\section*{One trap number or many? The dominant-term assumption in a tunnelling leakage chain}

\subsection*{1. Model and conventions}

A film of thickness $d$ separates two electrodes. Leakage crosses it through chains of $N$ aligned traps, with the following premises.

\begin{itemize}
\item The traps are points that split $d$ into $n=N+1$ equal hops of length $d/n$.
\item $K$ is the decay constant of the tunnelling amplitude. One hop therefore carries the factor $e^{-2Kd/n}$.
\item The hops of a chain are in series and equally fast. The current of the chain is taken as proportional to the factor of one hop, with a prefactor $J_0$ that does not depend on $N$, $d$ or $p$.
\item Each aligned trap costs a probability factor $p$, with $0<p<1$. A chain of $N$ traps has the weight $p^N$. Write $\lambda=\ln(1/p)$.
\item $N$ runs over all non-negative integers; $N=0$ is direct tunnelling.
\end{itemize}

The mean leakage density over the film area is the sum over all chain types:
\begin{equation}
J=J_0\sum_{n=1}^{\infty}e^{-F(n)},\qquad F(n)=\frac{2Kd}{n}+(n-1)\lambda .
\end{equation}
The first part of $F$ falls with $n$ because the hops get shorter. The second part rises because more traps must line up.

\subsection*{2. The single-term result}

Treat $n$ as continuous and set $F'(n)=-2Kd/n^2+\lambda=0$. The minimum lies at
\begin{equation}
n=M\equiv\sqrt{\frac{2Kd}{\lambda}} .
\end{equation}
Since $2Kd=\lambda M^2$, the minimum value is $F(M)=2\lambda M-\lambda$. Keeping this one value in place of the sum gives
\begin{equation}
\ln J_1=\ln J_0+\lambda-2\sqrt{2Kd\lambda} .
\end{equation}
The first two terms form a constant with respect to $d$. They are not constant with respect to $p$, because $\lambda$ is one of them.

\subsection*{3. Where the assumption enters}

The step from $J$ to $J_1$ assumes that one trap number carries the leakage. To see what it discards, insert $2Kd=\lambda M^2$ into $F$:
\begin{equation}
F(n)-F(M)=\lambda\left(\frac{M^2}{n}+n-2M\right)=\frac{\lambda (n-M)^2}{n} .
\end{equation}
This is an identity, not an expansion. Hence
\begin{equation}
J=J_1S,\qquad S=\sum_{n=1}^{\infty}\exp\left[-\frac{\lambda (n-M)^2}{n}\right].
\end{equation}
The single-term result sets $S=1$. Dropping the assumption adds $\ln S$ to $\ln J_1$. All other premises of section 1 stay in force.

\subsection*{4. The first correction}

\textbf{Estimate.} Near $n=M$ the exponent is $-\lambda(n-M)^2/M$. This is a Gaussian of standard deviation $\sqrt{M/(2\lambda)}$ and area $\sqrt{\pi M/\lambda}$. The area is the expected leading form of $S$.

\textbf{Derivation.} Let $g(x)=\exp[-\lambda(x-M)^2/x]$ for $x>0$ and $g(x)=0$ for $x\le 0$. All derivatives of $g$ are continuous at $x=0$, and $g$ decays exponentially at large $x$. Poisson summation therefore applies:
\begin{equation}
S=\sum_{k=-\infty}^{\infty}g_k,\qquad g_k=\int_0^\infty g(x)\,e^{-2\pi i kx}\,dx .
\end{equation}
For $\mathrm{Re}\,a>0$ and $b>0$, the modified Bessel function $K_1$ satisfies
\begin{equation}
\int_0^\infty e^{-ax-b/x}\,dx=2\sqrt{\frac{b}{a}}\;K_1\!\left(2\sqrt{ab}\right).
\end{equation}
Here $a=\lambda+2\pi i k$ and $b=\lambda M^2$, so that
\begin{equation}
g_k=\frac{2M}{r_k}\,e^{2\lambda M}K_1(2\lambda M r_k),\qquad r_k=\sqrt{1+\frac{2\pi i k}{\lambda}} ,
\end{equation}
with the root of positive real part.

\textbf{Terms with $k\neq0$.} These carry the integer nature of $n$. At large argument $K_1(z)$ decays as $e^{-z}$, so $|g_k|/g_0$ contains the factor $e^{-2\lambda M(\mathrm{Re}\,r_k-1)}$. The real part is
\begin{equation}
\mathrm{Re}\,r_k=\sqrt{\frac{1+\sqrt{1+(2\pi k/\lambda)^2}}{2}}>1 ,
\end{equation}
and it grows with $|k|$. At fixed $\lambda$ these terms are exponentially small in $M$.

\textbf{Term with $k=0$.} Use
\begin{equation}
K_1(z)=\sqrt{\frac{\pi}{2z}}\,e^{-z}\left[1+\frac{3}{8z}+O(z^{-2})\right],\qquad z=2\lambda M .
\end{equation}
The exponentials cancel, and
\begin{equation}
S=\sqrt{\frac{\pi M}{\lambda}}\left[1+\frac{3}{16\lambda M}+O(M^{-2})\right].
\end{equation}
The corrected leakage for large $M$ at fixed $\lambda$ is
\begin{equation}
\ln J=\ln J_0+\lambda-2\sqrt{2Kd\lambda}+\frac12\ln\frac{\pi M}{\lambda}+\frac{3}{16\lambda M}+O(M^{-2}) .
\end{equation}
The first correction is the term
\begin{equation}
C=\frac12\ln\frac{\pi M}{\lambda} .
\end{equation}
It raises the leakage when $\pi M>\lambda$.

\subsection*{5. Size in an oxygen-deficient TiO$_2$ film}

Take $d=12$ nm and $p=0.05$, with an assumed decay constant $K=3$ nm$^{-1}$. The numbers below are those of this model film.

\begin{itemize}
\item Trap cost: $\lambda=3.00$.
\item Continuous optimum: $M=4.90$ hops, or $M-1=3.90$ traps, with a hop length $d/M=2.45$ nm.
\item Single-term exponent: $2\lambda M=29.4$.
\item First correction: $C=0.819$, a factor $e^C=2.27$ in $J$.
\item Next term: $3/(16\lambda M)=0.013$.
\item Direct summation: $\ln S=0.831$, a factor $S=2.30$.
\item Integer nature of $n$: the pair $k=\pm1$ changes $S$ by at most 0.022\% of $g_0$.
\end{itemize}

The shares of the mean leakage show where the factor comes from. Chains with $N$ traps contribute the fraction $e^{-\lambda(n-M)^2/n}/S$, with $n=N+1$.

\begin{center}
\begin{tabular}{cc}
\hline
Traps $N$ & Share of $J$ (\%) \\
\hline
2 & 1.2 \\
3 & 23.7 \\
4 & 43.3 \\
5 & 23.9 \\
6 & 6.6 \\
7 & 1.2 \\
\hline
\end{tabular}
\end{center}

The leading number is $N=4$, yet it carries less than half of the mean leakage. Its neighbours supply most of the rest. The Gaussian standard deviation $\sqrt{M/(2\lambda)}=0.905$ expresses the same spread.

\subsection*{6. What changes for the capacitor}

\textbf{Thickness law.} Since $M\propto\sqrt d$, the correction contributes $\frac14\ln d$:
\begin{equation}
J\propto d^{1/4}\,e^{-2\sqrt{2Kd\lambda}} ,
\end{equation}
at fixed $K$, $p$ and $J_0$, to leading order in $M$. The logarithmic slope becomes
\begin{equation}
\frac{d\ln J}{d\ln d}=-\lambda M+\frac14+O(M^{-1}) .
\end{equation}
In the model film the single-term slope is $-14.7$, and the added $1/4$ reduces its magnitude by 1.7\%. The correction thus acts mainly on the level of $J$ and weakly on its thickness dependence.

\textbf{Thickness margin.} Suppose the film was sized with $J_1(d)$. Let $d'$ be the thickness at which the leakage with the first correction equals that target, and let $M'=M\sqrt{d'/d}$. Then
\begin{equation}
2\lambda M'-\frac12\ln\frac{\pi M'}{\lambda}=2\lambda M .
\end{equation}
The solution is $M'=5.04$, which gives $d'=12.7$ nm. The model film must be 0.69 nm thicker to meet the leakage that the single-term formula promised.

The single-term leakage $J_1$ is compared with the direct sum $J$ over all trap numbers as the thickness varies, at fixed $p=0.05$ and $K=3$ nm$^{-1}$. The sum lies above the single term throughout the plotted range, and the two curves run nearly parallel. The level that $J_1$ promises at 12 nm is reached by the sum only near $d'=12.7$ nm.

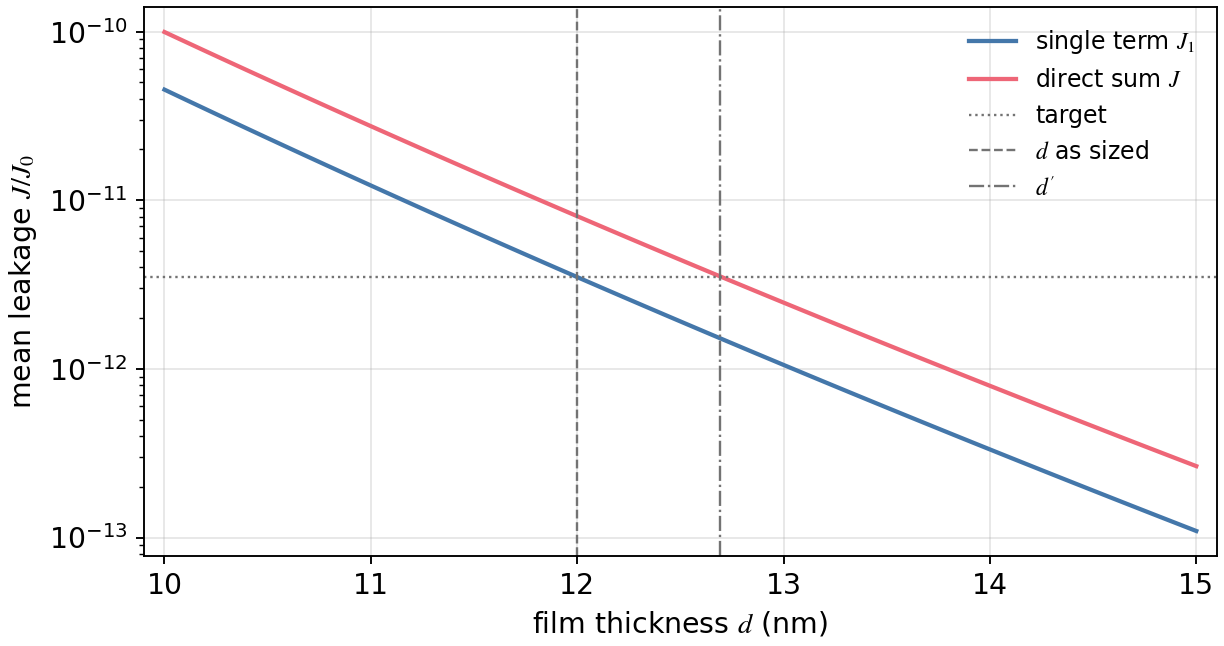

